# Largest solder shell on a core-shell bonding particle

A spherical core of metal $A$ with radius $R$ carries a concentric shell of solder $B$ with thickness $s$. I want the largest $s$ for which the core can convert the whole shell to the compound $A_xB_y$. The claim to be derived is

$$\frac{s}{R}\le\left(1+\frac{yV_B}{xV_A}\right)^{1/3}-1 .$$

Here $V_A$ and $V_B$ are the volumes per atom of the unreacted metals, in the state in which $R$ and $s$ are measured. Molar volumes give the same ratio, because both carry the same factor $N_A$. Two abbreviations save writing:

$$\kappa=\frac{yV_B}{xV_A},\qquad \sigma=(1+\kappa)^{1/3}-1 .$$

The quantity $\kappa$ is the volume of $B$ that one unit volume of $A$ can convert. The claim then reads $s\le\sigma R$.

My case is a Cu core with a Sn shell forming Cu$_3$Sn, so $x=3$ and $y=1$. I work with a model of this pair, with assumed volumes per atom of 11.8 Å³ for the core metal and 27 Å³ for the shell metal. For the compound I assume 58 Å³ per formula unit. The numbers below belong to this model.

## Route 1: counting atoms in the final state

I compare the particle before the reaction with the particle after it, and ask whether the final state can be built from the atoms at hand.

**Inventory.** The core holds

$$n_A=\frac{1}{V_A}\int_0^R4\pi r^2\,dr=\frac{4\pi R^3}{3V_A}$$

atoms of $A$. The shell holds

$$n_B=\frac{1}{V_B}\int_R^{R+s}4\pi r^2\,dr=\frac{4\pi}{3V_B}\left[(R+s)^3-R^3\right]$$

atoms of $B$.

**Demand.** One formula unit takes up $x$ atoms of $A$ and $y$ atoms of $B$. If every $B$ atom ends in the compound, there are $n_B/y$ formula units, and they contain $xn_B/y$ atoms of $A$. The number of $A$ atoms left over is

$$n_A-\frac{x}{y}\,n_B .$$

This number cannot be negative, so full conversion requires $xn_B/y\le n_A$. Conversely, if the inequality holds, a final state with $n_B/y$ formula units and the remaining $A$ atoms has no negative amount in it. The atom balance then permits full conversion. The inequality is therefore necessary and sufficient as a statement about supply.

**Geometry.** I insert the two inventories and cancel $4\pi/3$:

$$\frac{x}{yV_B}\left[(R+s)^3-R^3\right]\le\frac{R^3}{V_A}.$$

Multiplication by $yV_B/(xR^3)$, which is positive, gives

$$\left(1+\frac sR\right)^3-1\le\frac{yV_B}{xV_A}=\kappa .$$

The cube root is an increasing function, so I may add 1, take the root and subtract 1 without changing the direction of the inequality:

$$\frac sR\le(1+\kappa)^{1/3}-1=\sigma .$$

This is the claim. At equality no $A$ is left, and the whole particle has the composition $A_xB_y$.

**Numbers.** For the model pair $\kappa$ is 0.763 and $\sigma$ is 0.208. A core of radius 15 µm can therefore convert a shell of at most 3.12 µm. If the outer radius $R_0=R+s$ is prescribed instead, I substitute $R=R_0-s$ into $s\le\sigma R$ and obtain

$$\frac{s}{R_0}\le\frac{\sigma}{1+\sigma}=1-(1+\kappa)^{-1/3},$$

which is 0.172 for the model. At the limit the shell takes up the fraction $\kappa/(1+\kappa)$ of the particle volume, here 0.433.

**Sensitivity to the assumed volumes.** Differentiation gives

$$\frac{d\sigma}{d\ln\kappa}=\frac{\kappa}{3(1+\kappa)^{2/3}},$$

which is 0.174 here. To first order, a change of 1% in $V_B/V_A$ shifts $\sigma$ by 0.00174.

**The flat-shell estimate.** If I wrote the shell volume as $4\pi R^2s$, the same balance would give $s/R\le\kappa/3$. The function $(1+\kappa)^{1/3}$ is concave and has slope $1/3$ at $\kappa=0$, so $\sigma<\kappa/3$ for every $\kappa>0$. The flat estimate thus permits too much solder. In the model it gives 0.254, and a shell of that relative thickness would keep 21.6 % of its $B$ atoms unconverted.

**A bed of unequal particles.** Let the cores have radii $R_i$ and the shells thicknesses $s_i$. If each particle must convert its own shell, the condition is $s_i\le\sigma R_i$ for each $i$. With one common thickness $s$, the smallest core sets the limit, $s\le\sigma R_{\min}$. If atoms can pass freely between the particles, I add up the inventories first and obtain the pooled condition

$$\sum_i\left[(R_i+s_i)^3-R_i^3\right]\le\kappa\sum_iR_i^3 .$$

The individual conditions imply the pooled one by summation.

## Route 2: following the two interfaces in time

Now I start from the transport of atoms through the growing compound and ask which reactant disappears first. At time $t$ the core fills $r<a(t)$, the compound fills $a<r<b$, and the remaining solder fills $b<r<c$. At the start $a=b=R$ and $c=R+s$.

**Driving force.** Let $\mu_A^0$ and $\mu_B^0$ be the chemical potentials per atom in the pure metals, and $g$ the Gibbs energy per formula unit of the compound. Inside the compound $x\mu_A+y\mu_B=g$. With local equilibrium at both interfaces, $\mu_A(a)=\mu_A^0$ and $\mu_B(b)=\mu_B^0$. The other two boundary values follow from the relation for $g$:

$$\mu_A(b)=\frac{g-y\mu_B^0}{x},\qquad \mu_B(a)=\frac{g-x\mu_A^0}{y}.$$

I define $\Gamma=x\mu_A^0+y\mu_B^0-g$, the Gibbs energy released per formula unit, and take $\Gamma>0$. The differences across the compound are then

$$\mu_A(a)-\mu_A(b)=\frac{\Gamma}{x},\qquad \mu_B(b)-\mu_B(a)=\frac{\Gamma}{y}.$$

Thus $A$ is driven outward and $B$ inward.

**Flow through the compound.** Relative to the compound lattice I write the radial fluxes as $J_i=-L_i\,d\mu_i/dr$, with constant coefficients $L_A$ and $L_B$. The compound has a fixed composition and stores no extra atoms. Hence the total flow $I_A=4\pi r^2J_A$ has the same value at every $r$ between $a$ and $b$. Integration of $-d\mu_A/dr=I_A/(4\pi L_Ar^2)$ gives

$$\frac{\Gamma}{x}=\frac{I_A}{4\pi L_A}\left(\frac1a-\frac1b\right),\qquad I_A=4\pi L_A\,\frac{\Gamma}{x}\,\frac{ab}{b-a}.$$

The same steps give the inward flow of $B$, counted as positive:

$$I_B=4\pi L_B\,\frac{\Gamma}{y}\,\frac{ab}{b-a}.$$

**Reaction at the interfaces.** The $A$ atoms that arrive at $r=b$ form $I_A/x$ formula units per unit time and take $yI_A/x$ atoms of $B$ from the solder. The $B$ atoms that arrive at $r=a$ form $I_B/y$ units and take $xI_B/y$ atoms of $A$ from the core. If $\xi$ is the number of formula units formed, then

$$\dot\xi=\frac{I_A}{x}+\frac{I_B}{y}=4\pi K\,\frac{ab}{b-a},\qquad K=\Gamma\left(\frac{L_A}{x^2}+\frac{L_B}{y^2}\right).$$

I take at least one of the coefficients as positive and neither as negative, so $K>0$. The core also supplies the atoms that flow out of it, so its total loss rate is $I_A+xI_B/y=x\dot\xi$. The solder loses $I_B+yI_A/x=y\dot\xi$. The ratio of the two rates, $x:y$, is independent of how the transport is shared between $A$ and $B$.

**Motion of the core surface.** The core volume shrinks at the rate $xV_A\dot\xi$, so $4\pi a^2\dot a=-xV_A\dot\xi$. With $k=xV_AK$, which has the dimension of a diffusivity, this becomes

$$\frac{a(b-a)}{b}\,\dot a=-k .$$

To close the equation I need $b$. Let $V_C$ be the volume per formula unit and $Z=V_C/(xV_A)$. The compound made from the lost core volume fills the space between $a$ and $b$ without voids, so

$$b^3=a^3+Z(R^3-a^3)=ZR^3+(1-Z)a^3 .$$

Differentiation yields $d(b^2)/da=2(1-Z)a^2/b$. For $Z\ne1$ I can therefore integrate the equation of motion in closed form:

$$kt=\int_a^R\left(a'-\frac{a'^2}{b(a')}\right)da'=\frac{R^2-a^2}{2}-\frac{b^2-R^2}{2(Z-1)} .$$

**The core can be used up in finite time.** For $0<a<R$ the integrand is positive, because $b>a$, and it is smaller than $a'$. The time to reach any $a\ge0$ is therefore finite and at most $R^2/(2k)$. While solder remains, $a$ falls steadily from $R$ towards zero. With $b=Z^{1/3}R$ at $a=0$, the core would vanish at

$$t_A=\frac{R^2}{2k}\left[1-\frac{Z^{2/3}-1}{Z-1}\right].$$

For $Z\to1$ this tends to $R^2/(6k)$.

**Motion of the solder shell.** The remaining solder volume obeys

$$\frac{d}{dt}\left[\frac{4\pi}{3}(c^3-b^3)\right]=-yV_B\dot\xi,\qquad \frac{d}{dt}\left[\frac{4\pi}{3}a^3\right]=-xV_A\dot\xi .$$

I divide the first equation by the second. The rate $\dot\xi$ drops out, and with it $K$, $\Gamma$ and both transport coefficients:

$$\frac{d(c^3-b^3)}{d(a^3)}=\frac{yV_B}{xV_A}=\kappa .$$

Integration from the initial state gives

$$c^3-b^3=(R+s)^3-R^3-\kappa(R^3-a^3).$$

The solder disappears when the left side is zero, which happens at the core radius $a_f$ with

$$a_f^3=R^3-\frac{(R+s)^3-R^3}{\kappa}.$$

**Which reactant goes first.** As long as solder remains, the core radius falls continuously from $R$ towards 0, which it would reach at $t_A$. It therefore reaches $a_f$ if and only if $a_f^3\ge0$, that is

$$(R+s)^3\le(1+\kappa)R^3,\qquad \frac sR\le(1+\kappa)^{1/3}-1 .$$

This is the claim again. If $a_f^3<0$, the core vanishes at $t_A$ while the solder volume $\frac{4\pi}{3}[(R+s)^3-(1+\kappa)R^3]>0$ is still there, and the reaction stops for lack of $A$. The unconverted fraction of the shell is then

$$1-\frac{\kappa}{(1+s/R)^3-1}.$$

**Numbers.** The assumed volumes give $Z$ = 1.64. I compare a thinner shell, the limiting shell and a thicker one. The last column is the time at which the reaction ends, in units of $R^2/k$.

| $s/R$ | final core radius $/R$ | unconverted $B$ in % | $kt/R^2$ at the end |
|---|---|---|---|
| 0.15 | 0.682 | 0 | 0.0538 |
| 0.208 | 0 | 0 | 0.195 |
| 0.25 | 0 | 20.0 | 0.195 |

The thinner shell is consumed in less than half the time of the limiting one. The two lower rows share one time, because $t_A$ does not contain $s$: a thicker shell leaves more solder behind but does not change the end of the reaction.

The sign of $a_f^3$ decides which reactant goes first, and the figure shows what is then left of the other as $s/R$ varies, with $\kappa$ fixed at the model value 0.763. Each curve gives the unreacted atoms as a percentage of the initial number of the same kind, which for $A$ is $a_f^3/R^3$ as long as this is positive. Below $\sigma$ only $A$ is left, above it only $B$, and at $\sigma$ = 0.208 both are used up.

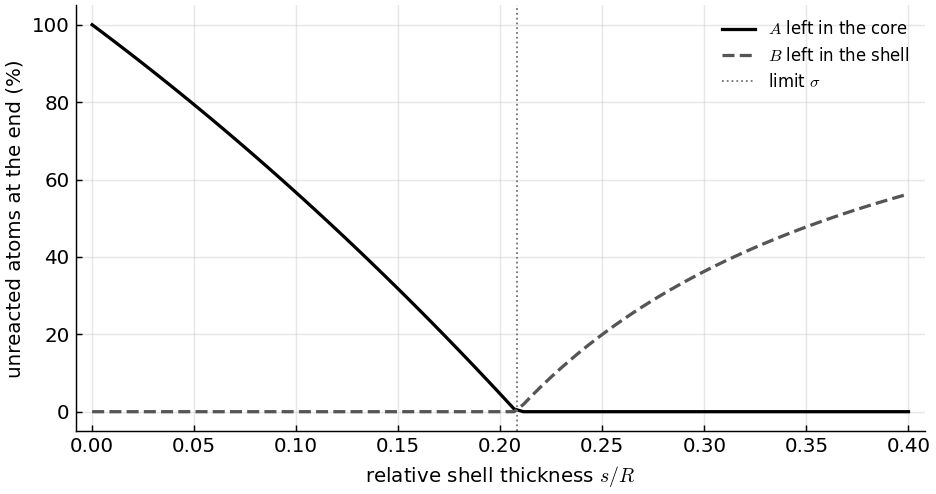

At the limit the finished particle has the outer radius $Z^{1/3}R$, against $(1+\sigma)R$ before the reaction. In the model its radius shrinks by 2.41 %. The compound volume $V_C$ enters this shrinkage and the time $t_A$, but it does not enter the limit $\sigma$.

## What each route assumes

**Both routes** assume the following.

- The core is a sphere and the shell is concentric with uniform thickness, and both are dense. The volumes per atom apply to the state in which $R$ and $s$ are measured.
- The particle is closed. Pads, neighbours and surroundings neither supply nor remove $A$ or $B$. The pooled condition for a bed replaces this by a closed bed.
- The final compound has the fixed ratio $x:y$, and conversion means that every $B$ atom ends in it.

Atom conservation and the fixed ratio are common to both derivations, so their agreement does not test these two premises.

**Route 1** needs nothing further for the supply limit. It compares an initial with a final state, so other compounds may form and vanish on the way, and the temperature may follow any course. Concentric growth is not needed either. In return, it says that enough $A$ is present, and leaves open whether the reaction proceeds and how long it takes.

**Route 2** adds a mechanism, and with it these premises.

- $A_xB_y$ is the sole compound at all times, it has a fixed composition, and the remaining core and solder stay pure.
- The temperature, the volumes per atom, $L_A$, $L_B$ and $\Gamma$ are constant during the reaction, with $\Gamma>0$ and $K>0$.
- Both interfaces are in local equilibrium, so transport through the compound controls the rate. Interface energies and stresses are left out of the chemical potentials.
- The layers remain concentric and free of voids while they move.

With these premises Route 2 shows that a permitted shell is converted in finite time. The rate law fixes that time, whereas the limit itself follows from the ratio of the two loss rates, $x\dot\xi$ and $y\dot\xi$.